\section*{Verlet step, storage interval and run length for the H$_2$ stretch}

\subsection*{Problem}

I model the stretch of an isolated H$_2$ molecule as a classical harmonic vibration of two atoms of equal mass $m$ along their common axis, with an assumed wavenumber $\tilde\nu_0=4400\ \mathrm{cm^{-1}}$. The trajectory is computed with the position Verlet rule at a fixed step $\Delta t$, without rounding errors. The data are:
\begin{itemize}
\item production step $\Delta t=0.5$ fs;
\item trial step $\Delta t_b=2.5$ fs;
\item target for the wavenumber shift $\delta=5\ \mathrm{cm^{-1}}$;
\item first storage plan: one frame every 8 production steps;
\item number of stored frames $N=600$.
\end{itemize}

I want to find
\begin{enumerate}
\item[(a)] the wavenumber of the Verlet trajectory at the production step;
\item[(b)] the stability limit of the step, and the growth per step at $\Delta t_b$;
\item[(c)] the step that lowers the shift to $\delta$;
\item[(d)] the wavenumber at which the line appears under the first storage plan, and the largest storage interval that avoids aliasing;
\item[(e)] the resolution of $N$ frames stored at that largest interval, compared with the shift from (a).
\end{enumerate}

Conventions: $\omega$ is the angular frequency of the differential equation, $w$ that of the Verlet trajectory, and a wavenumber is $\tilde\nu=w/(2\pi c)$. Phases are in radians.

\subsection*{Solution}

\paragraph{The recursion.} Let $x$ be the bond length minus its equilibrium value and $k$ the force constant. The forces on the two atoms are $+kx$ and $-kx$. Subtracting their Verlet rules gives
\begin{equation}
x_{n+1}-2x_n+x_{n-1}=-\Omega^2x_n,\qquad \Omega=\omega\,\Delta t,\qquad \omega^2=\frac{2k}{m}.
\end{equation}
I try $x_n=z^n$ and obtain
\begin{equation}
z^2-(2-\Omega^2)z+1=0 .
\end{equation}
The discriminant is $\Omega^2(\Omega^2-4)$, and the product of the roots is 1.

For $0<\Omega<2$ the roots are complex conjugates of modulus 1, so I write $z=e^{\pm i\theta}$ with $0<\theta<\pi$ and $\theta=w\,\Delta t$. The sum of the roots gives $2\cos\theta=2-\Omega^2$. Since $2-2\cos\theta=4\sin^2(\theta/2)$,
\begin{equation}
\sin\frac{w\,\Delta t}{2}=\frac{\omega\,\Delta t}{2},
\qquad
w=\frac{2}{\Delta t}\arcsin\frac{\omega\,\Delta t}{2}
=\omega\left[1+\frac{(\omega\,\Delta t)^2}{24}+O\big((\omega\,\Delta t)^4\big)\right].
\end{equation}
The correction is positive: the Verlet trajectory vibrates too fast.

\paragraph{(a) Shift at the production step.} The angular frequency is
\begin{equation}
\omega=2\pi c\tilde\nu_0=0.8288\ \mathrm{fs^{-1}},
\qquad
\Omega=0.8288\ \mathrm{fs^{-1}}\times 0.5\ \mathrm{fs}=0.4144.
\end{equation}
The arcsine formula gives $\theta=0.4174$ and
\begin{equation}
\tilde\nu=\frac{\theta}{2\pi c\,\Delta t}=4432.1\ \mathrm{cm^{-1}},
\qquad
\tilde\nu-\tilde\nu_0=32.1\ \mathrm{cm^{-1}} .
\end{equation}
The leading term alone, $\tilde\nu_0\Omega^2/24$, gives $31.5\ \mathrm{cm^{-1}}$.

\paragraph{(b) Stability.} At $\Omega=2$ the two roots merge at $z=-1$, and the general solution $(A+Bn)(-1)^n$ grows linearly when $B\neq0$. For $\Omega>2$ the roots are real, negative and distinct with product 1, so one of them has modulus above 1. Bounded motion for arbitrary starting data therefore requires
\begin{equation}
\Delta t<\frac{2}{\omega}=\frac{1}{\pi c\tilde\nu_0}=2.41\ \mathrm{fs}.
\end{equation}
The trial step lies above this limit. There I set $z=-e^{\pm\kappa}$ with $\kappa>0$. The sum of the roots becomes $-2\cosh\kappa=2-\Omega^2$, and hence
\begin{equation}
\cosh\frac{\kappa}{2}=\frac{\omega\,\Delta t_b}{2}.
\end{equation}
With $\omega\,\Delta t_b=2.072$ this gives $\kappa=0.535$. The growing component changes sign at each step and is multiplied in size by $e^\kappa=1.71$. It has grown more than tenfold after 5 steps.

\paragraph{(c) Step for the target shift.} I keep the leading term of the series, set $\tilde\nu_0(\omega\,\Delta t)^2/24=\delta$, and solve for the step:
\begin{equation}
\Delta t=\frac{1}{\omega}\sqrt{\frac{24\,\delta}{\tilde\nu_0}}=0.1993\ \mathrm{fs}.
\end{equation}
As a check I solve the full relation $\sin[\pi c(\tilde\nu_0+\delta)\Delta t]=\pi c\tilde\nu_0\,\Delta t$ numerically. Its positive root near this value is 0.1990 fs.

The leading term follows the full shift closely at small steps, but falls well below it as the step approaches the stability limit. Both are plotted against $\Delta t$ on logarithmic axes, with $\tilde\nu_0$ fixed at $4400\ \mathrm{cm^{-1}}$. The curves cross the target $\delta$ to the left of the production step, where the two are still almost indistinguishable.

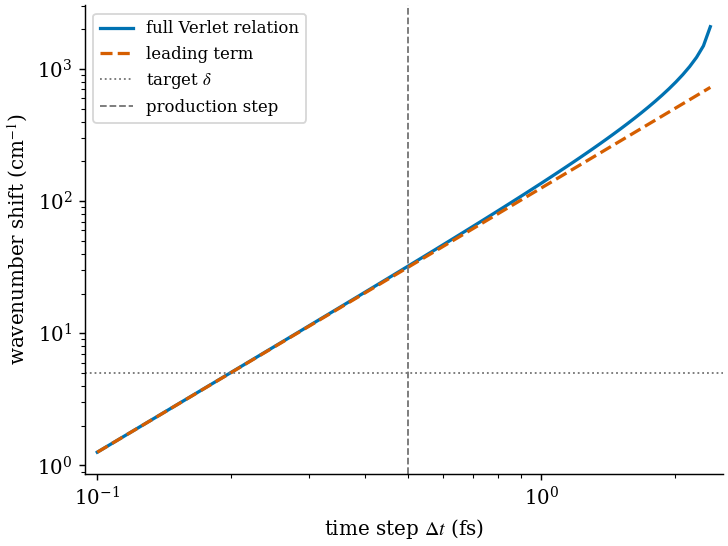

\paragraph{(d) Storage interval.} I return to the production step. Storing every $M$-th step gives the interval $t_s=M\Delta t$. At the stored times $nt_s$, with integer $n$,
\begin{equation}
\cos(w\,n t_s)=\cos\!\left[\left(\frac{2\pi}{t_s}-w\right)n t_s\right],
\end{equation}
and the same replacement merely reverses the sign of a sine. A line with $\pi/t_s<w<2\pi/t_s$ therefore appears at $2\pi/t_s-w$, inside the band from 0 to $\pi/t_s$. In wavenumbers the band ends at $1/(2ct_s)$.

The first plan has $t_s=8\times 0.5\ \mathrm{fs}=4.0$ fs, and the band ends at
\begin{equation}
\frac{1}{2ct_s}=4170\ \mathrm{cm^{-1}},
\end{equation}
below the Verlet line. The line is folded to
\begin{equation}
\tilde\nu_{\rm alias}=\frac{1}{ct_s}-\tilde\nu=3907\ \mathrm{cm^{-1}} .
\end{equation}
To avoid this I need $M\theta<\pi$, and it is the shifted frequency that enters:
\begin{equation}
M<\frac{\pi}{\theta}=7.53.
\end{equation}
The largest integer is $M=7$, which gives $t_s=3.5$ fs and a band end at $4765\ \mathrm{cm^{-1}}$, above the line. With $M=1$ the condition reads $\theta<\pi$, so a stable trajectory stored at every step does not alias.

\paragraph{(e) Resolution.} I take one component $e^{-iwnt_s}$ of the stored signal and transform its $N$ frames with equal weights at the trial frequency $w'$. With $D=w'-w$ the geometric sum gives
\begin{equation}
\left|\sum_{n=0}^{N-1}e^{iDnt_s}\right|=\left|\frac{\sin(NDt_s/2)}{\sin(Dt_s/2)}\right| .
\end{equation}
I define the run length as $T=Nt_s$ and the resolution as the distance from the peak at $D=0$ to the first zero. The numerator first vanishes away from the peak at $|D|=2\pi/T$, where the denominator is nonzero for $N>1$. The resolution is thus $2\pi/T$ in angular frequency and $1/(cT)$ in wavenumber.

For the interval found in (d),
\begin{equation}
T=600\times 3.5\ \mathrm{fs}=2100\ \mathrm{fs},
\qquad
\frac{1}{cT}=15.9\ \mathrm{cm^{-1}} .
\end{equation}
This is smaller than the shift of $32.1\ \mathrm{cm^{-1}}$ from (a), so by this criterion the run separates the Verlet line from the position $\tilde\nu_0$. The shortest run that does so has
\begin{equation}
T_{\min}=\frac{1}{c(\tilde\nu-\tilde\nu_0)}=1039\ \mathrm{fs}.
\end{equation}
A longer run narrows the peak but leaves its shift in place, because $w$ depends on $\omega$ and $\Delta t$ and not on $T$. To remove the shift from an unaliased line I invert the Verlet relation:
\begin{equation}
\tilde\nu_0=\frac{1}{\pi c\,\Delta t}\sin(\pi c\tilde\nu\,\Delta t)=4400\ \mathrm{cm^{-1}} .
\end{equation}